# Zero net current in ambipolar diffusion, and its first correction

Wagner's permeation formula and the Nernst–Hartley diffusivity follow from setting the net conduction current to zero. On open circuit, the quantity that vanishes is the sum of the conduction current and the displacement current. Restoring the displacement current lowers the diffusivity by a relative amount that starts with the square of the ratio of the Debye length to the length scale of the concentration profile.

## 1. Premises and conventions

- The temperature $T$ is uniform. All fields depend on one coordinate $x$ and on the time $t$. The medium, lattice or solvent, is at rest and has a constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
- There are two mobile carriers, with charge numbers $z_1=z>0$ and $z_2=-1$. In an oxide they are oxygen vacancies ($z=2$, counted relative to the perfect lattice) and electrons. In a 1:1 salt they are cation and anion ($z=1$).
- Concentrations $c_a$, fluxes $j_a$ and chemical potentials $\mu_a$ are molar. $F$ is the Faraday constant and $R$ the gas constant. Each carrier is conserved: $\partial_tc_a=-\partial_xj_a$.
- The carriers move in the mean field $E=-\partial_x\phi$. Local equilibrium holds, so the electrochemical potentials $\tilde\mu_a=\mu_a+z_aF\phi$ are defined at each point.
- The response is linear, and the Onsager cross coefficients between the two carriers are taken as zero.

With partial conductivities $\sigma_a$, the fluxes are

$$j_a=-\frac{\sigma_a}{z_a^2F^2}\,\partial_x\tilde\mu_a . \tag{1}$$

Write $\sigma=\sigma_1+\sigma_2$ for the conductivity and $t_a=\sigma_a/\sigma$ for the transport numbers. The net conduction current density is $J=F(zj_1-j_2)$. The neutral combination of one carrier 1 and $z$ carriers 2 has the chemical potential $\mu=\mu_1+z\mu_2$.

## 2. Where the assumption enters

### Elimination of the field

Keep $J$ arbitrary for now. Insert (1) into the definition of $J$ and solve for the field:

$$E=\frac{J}{\sigma}+\frac{t_1}{zF}\,\partial_x\mu_1-\frac{t_2}{F}\,\partial_x\mu_2 . \tag{2}$$

Put this back into (1). The two chemical potentials combine into $\mu$:

$$j_1=-\frac{\sigma_1\sigma_2}{\sigma}\,\frac{\partial_x\mu}{z^2F^2}+\frac{t_1J}{zF}. \tag{3}$$

Two identical probes in equilibrium with carrier 2, at $x=0$ and $x=L$, read the voltage $U=-[\tilde\mu_2(L)-\tilde\mu_2(0)]/F$. From (2),

$$\partial_x\tilde\mu_2=\partial_x\mu_2+FE=\frac{t_1}{z}\,\partial_x\mu+\frac{FJ}{\sigma},$$

and therefore

$$U=-\frac{1}{zF}\int_{x=0}^{x=L}t_1\,d\mu-\int_0^L\frac{J}{\sigma}\,dx . \tag{4}$$

The assumption under study is $J=0$ at every point and time. It removes the last terms of (3) and (4).

### Oxide

Removing a lattice oxygen gives half a molecule of O₂, a vacancy and two electrons. Local equilibrium of this reaction means $\mu+\tfrac12\mu_{\mathrm{O_2}}=\text{const}$. Oxygen moves against the vacancies, so $j_{\mathrm{O_2}}=-j_1/2$. Write $\sigma_i=\sigma_1$, $\sigma_e=\sigma_2$ and $t_{\rm ion}=t_1$. With $z=2$ and $J=0$, (3) and (4) become Wagner's results:

$$j_{\mathrm{O_2}}=-\frac{1}{16F^2}\,\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}\,\partial_x\mu_{\mathrm{O_2}},\qquad U=\frac{1}{4F}\int_{x=0}^{x=L}t_{\rm ion}\,d\mu_{\mathrm{O_2}} . \tag{5}$$

For a growing scale of thickness $X$, assume fixed values of $\mu_{\mathrm{O_2}}$ at the two faces, conductivities that are functions of $\mu_{\mathrm{O_2}}$, and a quasi-steady, uniform flux. Let $v$ be the volume of oxide formed per mole of O₂. Integrating (5) across the scale gives $dX/dt=v|j_{\mathrm{O_2}}|=k_p/X$, so the growth is parabolic:

$$X^2=X_0^2+2k_pt,\qquad k_p=\frac{v}{16F^2}\left|\int\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}\,d\mu_{\mathrm{O_2}}\right| .$$

### Ideal dilute carriers

From here on add three premises: $\mu_a=\mu_a^\circ+RT\ln c_a$; $\sigma_a=z_a^2F^2D_ac_a/RT$ with constant diffusivities $D_a$; and no fixed charge, so that the charge density is $\rho=F(zc_1-c_2)$.

The assumption now enters a second time. Charge conservation reads $\partial_t\rho=-\partial_xJ$, so with $J=0$ a neutral sample stays neutral. Then $c_1=c$, $c_2=zc$ and $\partial_x\mu=(1+z)RT\,\partial_x\ln c$. Equation (3) turns into Fick's law, $j_1=-D_{\rm amb}\,\partial_xc$, with

$$D_{\rm amb}=\frac{(1+z)D_1D_2}{zD_1+D_2}. \tag{6}$$

For $z=1$ this is the Nernst–Hartley value $2D_+D_-/(D_++D_-)$. The field (2) becomes

$$E=\frac{RT}{F}\,\theta\,\partial_x\ln c,\qquad \theta=\frac{D_1-D_2}{zD_1+D_2}. \tag{7}$$

For $D_1\ne D_2$ this field changes as the profile relaxes. By Gauss's law its divergence is a charge density, and a changing charge density needs a current. Equation (7) is thus in conflict with the assumption that produced it.

## 3. What replaces the assumption

Combine Gauss's law, $\varepsilon\,\partial_xE=\rho$, with charge conservation:

$$\partial_x\left(J+\varepsilon\,\partial_tE\right)=0 .$$

The total current in the bracket is uniform and equals the current density fed by the external circuit. On open circuit,

$$J=-\varepsilon\,\partial_tE . \tag{8}$$

In a steady state (8) gives $J=0$. Steady permeation and the steady open-circuit voltage in (5) therefore receive no correction from this assumption, even where space charge is present. The correction belongs to transients.

For a field that decays at the rate $s$, (8) gives $J=s\tau\,\sigma E$, where $\tau=\varepsilon/\sigma$ is the dielectric relaxation time. The neglected current is the fraction $s\tau$ of the drift current $\sigma E$.

To express this fraction by lengths, take a uniform neutral state with $c_1=c$ and $c_2=zc$, and define

$$\kappa^2=\frac{1}{\lambda^2}=\frac{z(1+z)F^2c}{\varepsilon RT},\qquad w_1=\frac{z}{1+z},\qquad w_2=\frac{1}{1+z},$$

$$D_\sigma=w_1D_1+w_2D_2 .$$

Here $\lambda$ is the Debye length and $w_a$ is the share of carrier $a$ in $\kappa^2$. In these terms

$$\frac1\tau=D_\sigma\kappa^2,\qquad t_a=\frac{w_aD_a}{D_\sigma},\qquad D_{\rm amb}=\frac{D_1D_2}{D_\sigma}.$$

The last relation reads $1/D_{\rm amb}=w_2/D_1+w_1/D_2$, so $D_{\rm amb}$ lies between $D_1$ and $D_2$.

According to (6), a profile of wave number $k$ decays at the rate $D_{\rm amb}k^2$. With this rate,

$$s\tau=\eta q,\qquad q=(k\lambda)^2,\qquad \eta=\frac{D_{\rm amb}}{D_\sigma}.$$

The expansion parameter is $q$.

## 4. Relaxation with the displacement current

Take a slab $0<x<L$, neutral as a whole. Its walls are uncharged and block both carriers, so $j_1=j_2=E=0$ at each wall. The probes draw no charge. Perturb the uniform state:

$$c_1=c\,(1+u_1),\qquad c_2=zc\,(1+u_2),\qquad |u_a|\ll1 .$$

To first order in the $u_a$, the fluxes (1) and Gauss's law are

$$j_1=-cD_1\left(\partial_xu_1-\frac{zFE}{RT}\right),\qquad j_2=-zcD_2\left(\partial_xu_2+\frac{FE}{RT}\right),$$

$$\varepsilon\,\partial_xE=zFc\,(u_1-u_2).$$

Insert the fluxes into the conservation laws and eliminate $\partial_xE$:

$$\partial_tu_1=D_1\left[\partial_x^2u_1-w_1\kappa^2(u_1-u_2)\right],$$

$$\partial_tu_2=D_2\left[\partial_x^2u_2+w_2\kappa^2(u_1-u_2)\right].$$

Modes with $u_a\propto e^{-st}\cos kx$ and $k=m\pi/L$, $m=1,2,\dots$, have fluxes and field proportional to $\sin kx$. They meet all the wall conditions. Their amplitudes obey

$$\begin{pmatrix}D_1(k^2+w_1\kappa^2)&-D_1w_1\kappa^2\\-D_2w_2\kappa^2&D_2(k^2+w_2\kappa^2)\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}=s\begin{pmatrix}u_1\\u_2\end{pmatrix}. \tag{9}$$

The trace and the determinant give the characteristic equation

$$s^2-\left[(D_1+D_2)k^2+D_\sigma\kappa^2\right]s+D_1D_2\,k^2(k^2+\kappa^2)=0 .$$

As $k\to0$, one root tends to $1/\tau$. This fast mode is the relaxation of charge. The other root tends to zero and is the diffusion mode.

Define an effective diffusivity by $s=Dk^2$. Divide the characteristic equation by $k^2\kappa^2$ and use $D_1D_2=D_\sigma D_{\rm amb}$:

$$D_\sigma\,(D-D_{\rm amb})=q\,(D-D_1)(D-D_2). \tag{10}$$

At $q=0$ this returns (6). The right side holds the whole effect of dropping $J=0$.

## 5. The first correction to the diffusivity

To first order in $q$, put $D=D_{\rm amb}$ on the right of (10). The two factors are

$$D_{\rm amb}-D_1=\frac{w_1D_1(D_2-D_1)}{D_\sigma},\qquad D_{\rm amb}-D_2=\frac{w_2D_2(D_1-D_2)}{D_\sigma}.$$

Their product is $-z\theta^2D_{\rm amb}D_\sigma$. Hence

$$\boxed{\,D=D_{\rm amb}\left[1-b\,(k\lambda)^2+O(k^4\lambda^4)\right],\qquad b=z\left(\frac{D_1-D_2}{zD_1+D_2}\right)^2 .\,} \tag{11}$$

The correction slows the relaxation, whichever carrier is the faster one. It vanishes for $D_1=D_2$, where (7) gives no field.

### Size of the remainder

Write $D=D_{\rm amb}(1-\Delta)$. Equation (10) becomes

$$\eta q\,\Delta^2+(1+gq)\,\Delta-bq=0,\qquad g=\frac{D_1+D_2-2D_{\rm amb}}{D_\sigma}. \tag{12}$$

For $b>0$ the product of the roots, $-b/\eta$, is negative. The positive root belongs to the slow mode:

$$\Delta=\frac{2bq}{1+gq+\sqrt{(1+gq)^2+4b\eta q^2}}=bq-bg\,q^2+O(q^3). \tag{13}$$

Three consequences follow.

1. The second-order term is the fraction $gq$ of the first-order term. For a 1:1 salt, $g=2b$.
2. For $g\ge0$, (12) gives $\Delta=bq-gq\Delta-\eta q\Delta^2<bq$. The first correction is then an upper bound at every wave number.
3. For $q\to\infty$, (10) requires $(D-D_1)(D-D_2)\to0$. The slow mode takes the smaller of $D_1$ and $D_2$: on scales far below the Debye length the carriers diffuse independently.

## 6. The corrections to flux and voltage

Measure the charge in the slow mode by $r=(u_1-u_2)/u_1$. The first row of (9) gives

$$r=\frac{q\,(D-D_1)}{w_1D_1}=-(1+z)\,\theta\,q+O(q^2). \tag{14}$$

If $D_1<D_2$, the second row gives

$$1-r=\frac{w_2D_2}{w_2D_2+q\,(D_2-D)} .$$

Since $D<D_{\rm amb}<D_2$, it follows that $0<r<1$. The faster negative carriers leave the concentration maxima first, and the maxima are positively charged.

The same number measures the current. In the mode, $\partial_xJ=s\rho$ and $\partial_xj_1=scu_1$, and both $J$ and $j_1$ vanish at the walls. With $\rho=zFc\,ru_1$ this gives

$$J=r\,zF\,j_1 .$$

Let $j_1^{\rm W}$ and $U^{\rm W}$ be the first terms of (3) and (4), which are the zero-current results for the actual profile of $\mu$. Equation (3) now reads $j_1=j_1^{\rm W}+t_1rj_1$. In (4) the local term $FJ/\sigma$ is the multiple $-t_2r/(1-t_1r)$ of the term $(t_1/z)\,\partial_x\mu$. The relative corrections are therefore

$$f_j=\frac{j_1}{j_1^{\rm W}}-1=\frac{t_1r}{1-t_1r},\qquad f_U=\frac{U}{U^{\rm W}}-1=-\frac{t_2r}{1-t_1r}. \tag{15}$$

The voltage refers to odd $m$, for which $U^{\rm W}\neq0$. To first order, $f_j=-(1+z)t_1\theta q$ and $f_U=(1+z)t_2\theta q$. 

### The two entries of the assumption

The perturbation of $\mu$ is

$$\delta\mu=RT(u_1+zu_2)=(1+z)RT\,(1-w_1r)\,u_1 .$$

Combining this with (15) gives

$$D=D_{\rm amb}\,\frac{1-w_1r}{1-t_1r}. \tag{16}$$

The denominator comes from the current term in (3). The numerator comes from the loss of neutrality, which changes the driving force that belongs to a given profile of $c_1$. To first order $D/D_{\rm amb}=1+(t_1-w_1)r$. Since $t_1-w_1=z\theta/(1+z)$, inserting (14) reproduces (11).

For $D_2/D_1\to\infty$ at fixed $q$, the coefficients tend to $b=z$, $g=1+z$ and $\eta=t_1=0$. Then

$$\Delta=\frac{zq}{1+(1+z)q},\qquad f_j=0,\qquad 1+f_U=\frac{1}{1+(1+z)q}.$$

In this limit the flux law in terms of $\partial_x\mu$ keeps Wagner's form, and the whole change of $D$ comes from the numerator of (16).

### A neutral start

Prepare $u_1=u_2=u_0\cos kx$. There is no field at first, so the initial decay rate of $u_1$ is $D_1k^2$. The trace of (9) gives the fast rate, $s_f=1/\tau+(D_1+D_2-D)k^2$. Matching the initial value and the initial slope yields

$$u_1=u_0\left[Ae^{-Dk^2t}+(1-A)\,e^{-s_ft}\right]\cos kx,\qquad A=\frac{s_f-D_1k^2}{s_f-Dk^2}=1+t_1r+O(q^2).$$

The fast term builds up the space charge. Since this charge starts from zero, it is proportional to $e^{-Dk^2t}-e^{-s_ft}$, and so is the field. By (8), the current is that of the slow mode once $(s_f/Dk^2)\,e^{-(s_f-Dk^2)t}\ll1$.

## 7. Size of the correction

Two model systems are evaluated. The results belong to the models.

**Salt solution.** A model of dilute aqueous NaCl has $z=1$, $T$ = 298 K and $c$ = 1 mol/m³. Assumed parameters: $D_1$ = 1.3 × 10⁻⁹ m²/s for the cation, $D_2$ = 2.0 × 10⁻⁹ m²/s for the anion, and $\varepsilon_r$ = 80.

**Memory oxide.** A model mixed-conducting film has $z=2$ and $T$ = 600 K. Assumed parameters: a vacancy density of 10¹⁸ cm⁻³, $D_1$ = 10⁻¹⁴ m²/s for the vacancies, $D_2$ = 10⁻¹² m²/s for hopping electrons, and $\varepsilon_r$ = 25.

| Quantity | Salt model | Oxide model |
|---|---|---|
| $D_{\rm amb}$ (m²/s) | 1.58 × 10⁻⁹ | 2.94 × 10⁻¹⁴ |
| $\lambda$ (nm) | 9.71 | 3.45 |
| $\tau$ (s) | 5.71 × 10⁻⁸ | 3.50 × 10⁻⁵ |
| $t_1$ | 0.394 | 0.0196 |
| $b$ | 0.0450 | 1.88 |
| $g$ | 0.0900 | 2.80 |
| $\eta$ | 0.955 | 0.0865 |

Take the longest mode, $k=\pi/L$, so that $q=(\pi\lambda/L)^2$. In the next table $bq$ is the first correction (11), $\Delta$ is the full root (13), and $f_j$ and $f_U$ follow from (15) with the full $r$ of (14).

| Model | $L$ | $q$ | $bq$ | $\Delta$ | $f_j$ | $f_U$ |
|---|---|---|---|---|---|---|
| Salt | 0.1 mm | 9.30 × 10⁻⁸ | 4.19 × 10⁻⁹ | 4.19 × 10⁻⁹ | 1.55 × 10⁻⁸ | −2.39 × 10⁻⁸ |
| Salt | 1000 nm | 9.30 × 10⁻⁴ | 4.19 × 10⁻⁵ | 4.19 × 10⁻⁵ | 1.55 × 10⁻⁴ | −2.39 × 10⁻⁴ |
| Salt | 100 nm | 0.0930 | 0.00419 | 0.00415 | 0.0154 | −0.0237 |
| Oxide | 1000 nm | 1.18 × 10⁻⁴ | 2.21 × 10⁻⁴ | 2.21 × 10⁻⁴ | 6.71 × 10⁻⁶ | −3.35 × 10⁻⁴ |
| Oxide | 100 nm | 0.0118 | 0.0221 | 0.0214 | 6.50 × 10⁻⁴ | −0.0325 |
| Oxide | 10 nm | 1.18 | 2.21 | 0.510 | 0.0155 | −0.773 |

Both models have $g>0$, so $\Delta<bq$. The error of (6), relative to $D_{\rm amb}$, stays below a tolerance $\delta$ whenever

$$L>L_\delta=\pi\lambda\sqrt{b/\delta}.$$

For $\delta$ = 0.01 this length is 64.7 nm in the salt model and 149 nm in the oxide model. At fixed diffusivities, temperature and permittivity it scales as $c^{-1/2}$.

The plot below shows the full root $\Delta$ and the first correction $bq$ against $L$ for the longest mode of both models, with the parameters given above. For $L>L_\delta$ the two nearly coincide and fall as $L^{-2}$. In thin slabs $bq$ grows without bound, while $\Delta$ levels off toward $1-D_1/D_{\rm amb}$, which is 0.17 for the salt and 0.66 for the oxide, because the slower carrier then diffuses independently.

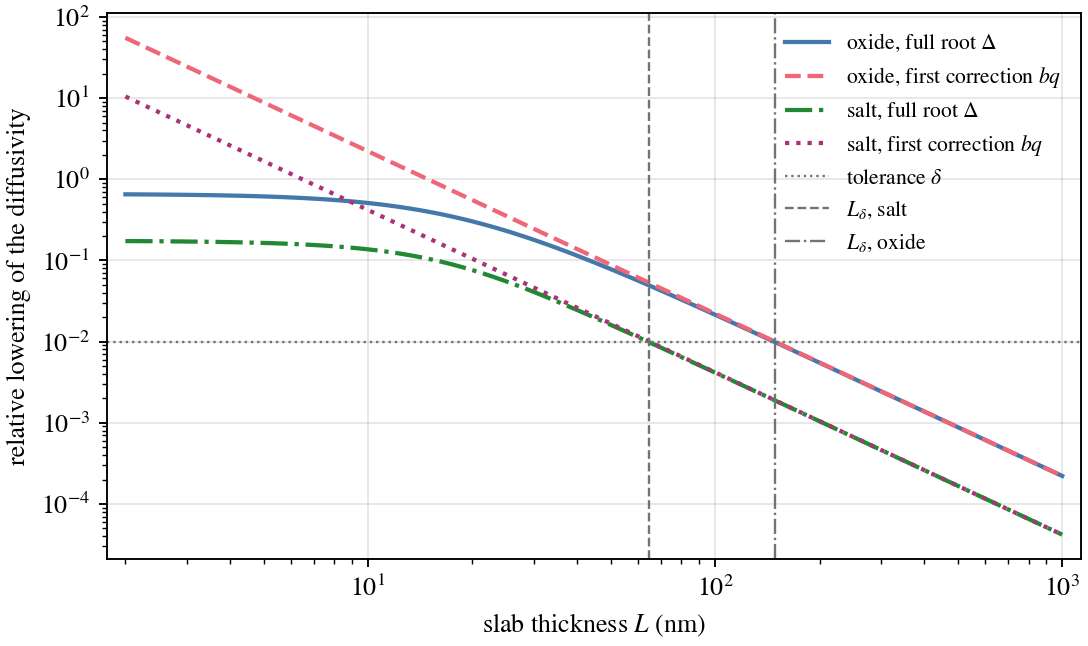

**Salt model.** In a cell of 0.1 mm the Nernst–Hartley value is lowered by the fraction 4.19 × 10⁻⁹. In a gap of 100 nm it is lowered by 0.415%, and the first correction still matches the full root to within 1% of that shift. In this gap $f_j$ and $|f_U|$ both exceed $\Delta$. The two factors of (16) partly cancel, because $t_1$ differs from $w_1=1/2$ by no more than 0.106.

**Oxide model.** The mobilities are far apart, and $b$ is within 10% of its limit $z=2$. At 10 nm the first-order term $bq$ exceeds 1, so the truncated form (11) would give a negative diffusivity and (13) is needed. It gives about half of $D_{\rm amb}$: the relaxation time $1/(Dk^2)$ is 7.03 × 10⁻⁴ s, against 3.44 × 10⁻⁴ s from the zero-current theory. The transient voltage is 0.227 times Wagner's value. The flux law changes by 1.55%, and at any thickness $r<1$ bounds this change by $f_j<t_1/t_2=zD_1/D_2$, which is 2.0% in this model.